The map shows how much a pair of helium atoms, A and B, gains or loses in static polarizability along an applied field $F$ because the two interact. This change is $\Delta\alpha$, in units of $10^{-3}$ bohr³. Atom A is a black dot at the origin. Every other point of the plane is a possible position of B, from −22 to 22 bohr along the field (horizontal) and from −11 to 18 bohr across it (vertical). An arrow at lower left shows the field pointing right.

Red means a gain, blue a loss and pale grey almost no change; the colour scale is capped at ±8. Two broad red lobes extend left and right of A, and two narrower blue lobes extend up and down. Grey contours nest inside them, marked +1, +2 and +4 in red territory and −1, −2 and −4 in blue. Four dashed lines, labelled $\Delta\alpha=0$, run outwards between the lobes in a steep X. A circle of radius 6 bohr surrounds A; the dulled colours inside it are marked "not drawn" and carry no data.

A heavy black line crosses the map from left to right at height 8 bohr, ending in an arrowhead. This is the path of B, with seven dots lettered a to g at intervals of 4 bohr, from −12 to +12. Dot d lies directly above A.

B starts in faint pink. It enters the +1 contour near −15 bohr and passes a and b, whose tints are almost equal, but it stays above the top of the +2 contour. It leaves the +1 contour near −7 bohr and, between b and c, cuts a dashed line. The blue then deepens quickly: c lies practically on the −2 contour, and d is well inside −4, in a blue just short of the cap. From d onwards the sequence runs backwards, through e, across the second dashed line, and out through f and g.

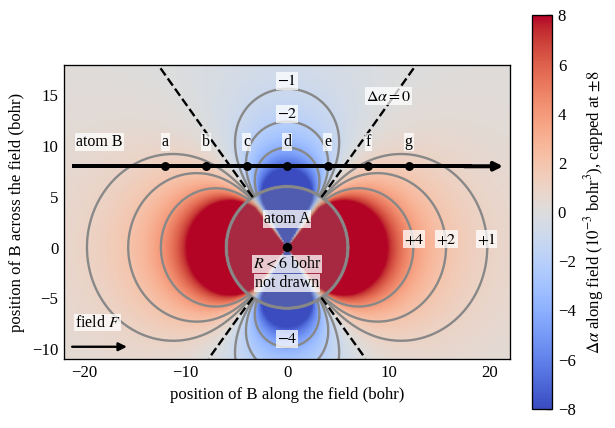

**What B's passage means**

Treat the passage as a straight flight at constant speed, slow enough for the electrons to follow, which begins and ends far outside the map. The colours under the line, read from left to right, are then the central part of the time record of $\Delta\alpha$: a weak rise, a deep fall, a weak rise.

The signs come from induced dipoles. The field gives each atom a dipole $\alpha F$, where $\alpha=1.386$ bohr³ is the polarizability of one free atom. When B is far to the side, each dipole strengthens the field at its neighbour; when B is overhead, each weakens it. To leading order,

$$\Delta\alpha=\frac{2\alpha^2(3\cos^2\theta-1)}{R^3},$$

where $R$ is the distance between the nuclei and $\theta$ the angle between their axis and the field. The sign changes at $\tan\theta=\sqrt2$. Read the horizontal distance $x_0$ from d to either dashed crossing on B's path: 8 bohr divided by $x_0$ should return that tangent.

The depth at d follows from a contour. The lower −4 contour meets the vertical axis about 9.8 bohr from A. Scaling by the inverse cube to 8 bohr gives $-4\,(9.8/8)^3\approx-7$. The rises are far smaller, since B never reaches +2. The formula puts their maxima at $8\sqrt{3/2}\approx9.8$ bohr on either side of d, between a and b and between f and g, which is why the paired dots look so alike.

**The balance hidden in the record**

The fall is deep but short, and the rises are shallow but long. Over the whole flight, their areas cancel exactly at leading order. The reason is electrostatic: the leading $\Delta\alpha$ is proportional to the field-parallel component of a dipole's field, and B travels parallel to $F$. Integrating that component along the path gives a difference of potential between the two ends, and the dipole potential falls to zero far away on either side.

The size of what cancels can be found from the same reading. With $R_0=\sqrt{x_0^2+8^2}$ in bohr, the blue section between the dashed crossings has area

$$\frac{4\alpha^2x_0}{R_0^3}\approx0.046\ \text{bohr}^4.$$

The two red sections together return the same amount: about 0.032 bohr⁴ within 21 bohr of d, roughly where the drawn line ends, and 0.014 in the long, faint tails beyond. A small error in $x_0$ hardly matters, because the blue area is stationary where $\Delta\alpha$ changes sign.

So the zero-frequency Fourier component of the full record has no $R^{-3}$ contribution, however strong the instantaneous signal at d. The cancellation belongs to this geometry: with the field turned across the path, in the plane of the map, the leading integral is $4\alpha^2/b^2$, where $b=8$ bohr is the distance of closest approach.

What survives for B's flight starts at order $R^{-6}$. Integrating those terms along the whole path leaves about $+0.0012$ bohr⁴, some 3% of the blue area. Roughly three quarters of it comes from dispersion: the field alters how each atom responds to the other's fluctuations. The rest is repeated classical induction. A contribution barely noticeable in the colours thus governs the time integral over the complete flight.

The map uses the long-range expansion through $R^{-6}$, with coefficients from a correlated calculation on the free atom. Overlap and the $R^{-8}$ terms are absent; at 8 bohr the latter would change the small remainder appreciably, while leaving the leading cancellation intact.